# Why three mixing curves meet at one point

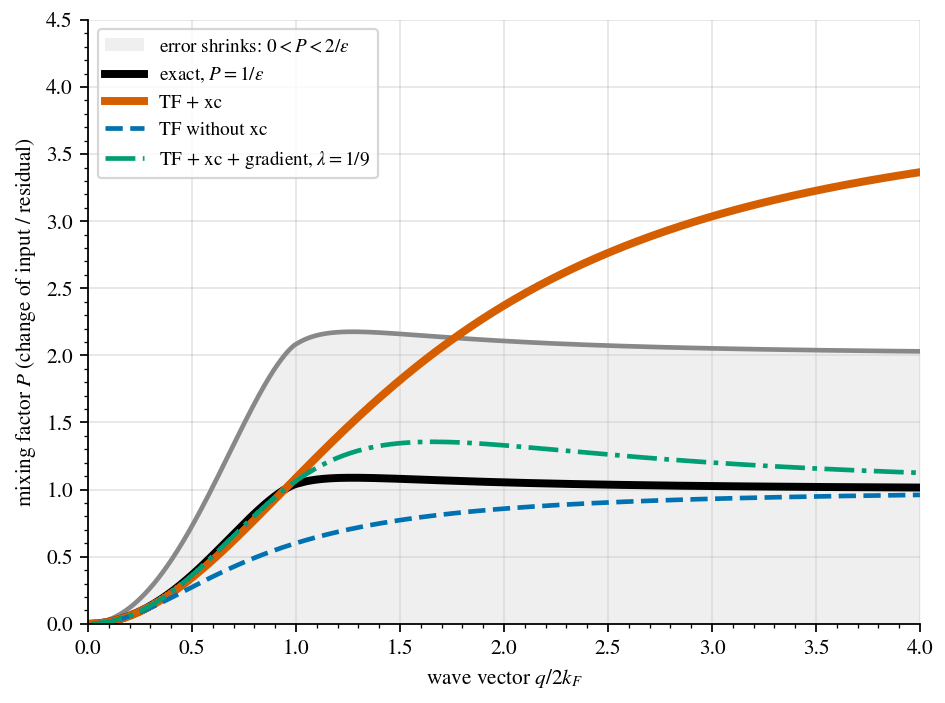

A self-consistent density calculation turns an input density into an output density. Their difference, output minus input, is the residual. The next input is the old one plus $P$ times the residual, with a separate $P$ for each wave vector $q$. The curves are calculated for small errors in a uniform electron gas with $r_s=4$ bohr, where $r_s$ is the radius of the sphere holding one electron on average. Exchange and correlation (xc) are treated in the local density approximation.

**Claim.** For $q>0$, curves that share the same electron interaction but have different response strengths meet exactly where that interaction vanishes. Their common height is $P=1$.

**Proof.** Let the input be wrong by a small wave of amplitude $\delta$. It changes the potential by $f\delta$, where $f$ contains Coulomb repulsion (positive) and xc (negative). Electrons move away from higher potential, so the output is wrong by $-s_0f\delta$, with $s_0>0$ the true response strength. The residual is therefore

$$-s_0f\delta-\delta=-\varepsilon\delta,\qquad \varepsilon=1+s_0f.$$

After mixing, the error is $(1-P\varepsilon)\delta$. It vanishes for $P=1/\varepsilon$, the black curve. A Thomas-Fermi (TF) model replaces $s_0$ by its own strength $s$:

$$P=\frac{1}{1+sf}.$$

For two strengths $s_a$ and $s_b$,

$$\frac1{P_a}-\frac1{P_b}=(s_a-s_b)f.$$

If the strengths differ, this is zero only when $f=0$, and then both factors equal 1. ∎

The physical reason is short: at $f=0$ the wrong density leaves the potential right, so the output is already correct and should be accepted whole.

**Test 1: the order of the curves.** Find the common point of black, orange and teal. To its left repulsion wins, $f>0$, and a stronger response gives a smaller $P$. To its right $f<0$, and a stronger response gives a larger $P$. The order must therefore reverse if the ranking of the strengths stays the same. It does: orange is the lowest of the three just before the point and the highest after it. The TF response is the strongest on both sides; what changes sign is the interaction. The blue curve has no xc, so its $f$ never vanishes and it stays below 1.

**Test 2: the far end of the orange curve.** Write $x=q/2k_F$, with $k_F$ the Fermi wave vector. Coulomb repulsion falls as $1/x^2$, while the xc part is constant in this approximation. The pure TF strength is also constant, so

$$sf=\frac{a}{x^2}-\gamma,$$

with positive constants $a$ and $\gamma$. Both can be found from the drawing:

- Blue has $P=1/(1+a/x^2)$, which equals $\tfrac12$ at $x^2=a$. It reaches that height at $x\approx0.81$, so $a\approx0.66$.
- The common point, at $x_0$, has $a/x_0^2=\gamma$. Read $x_0$ from the axis and divide: $\gamma$ comes out close to three quarters.

Now predict orange at the right edge, $x=4$:

$$P\approx\frac1{1-0.75+0.66/16}\approx3.4.$$

The curve ends there, although neither reading was taken from that part of the figure.

**What this means for stability.** An error shrinks when $|1-P\varepsilon|<1$, which for positive $\varepsilon$ means $0<P<2/\varepsilon$, the shaded band. Real electrons hardly respond to very short waves, so $\varepsilon\to1$ and the top of the band tends to 2. With $\gamma\approx0.75$, orange tends to $1/(1-\gamma)\approx4$, twice that height. The position of the common point, together with $a$, thus already settles that orange must leave the band. Follow it to the grey line to find the wave vector where this happens. At the right edge, orange is about 3.3 times as high as black. That ratio is $P\varepsilon$, so each step multiplies the error by about $1-3.3=-2.3$: it changes sign and grows.

The teal model contains the same xc attraction but remains in the band. Its gradient term makes short density waves costly, so its response strength $s$ falls towards zero at large $q$. Then $sf\to0$ and $P$ returns towards 1. Stability at short wavelengths is restored here by a response that dies away, with the attraction left in place.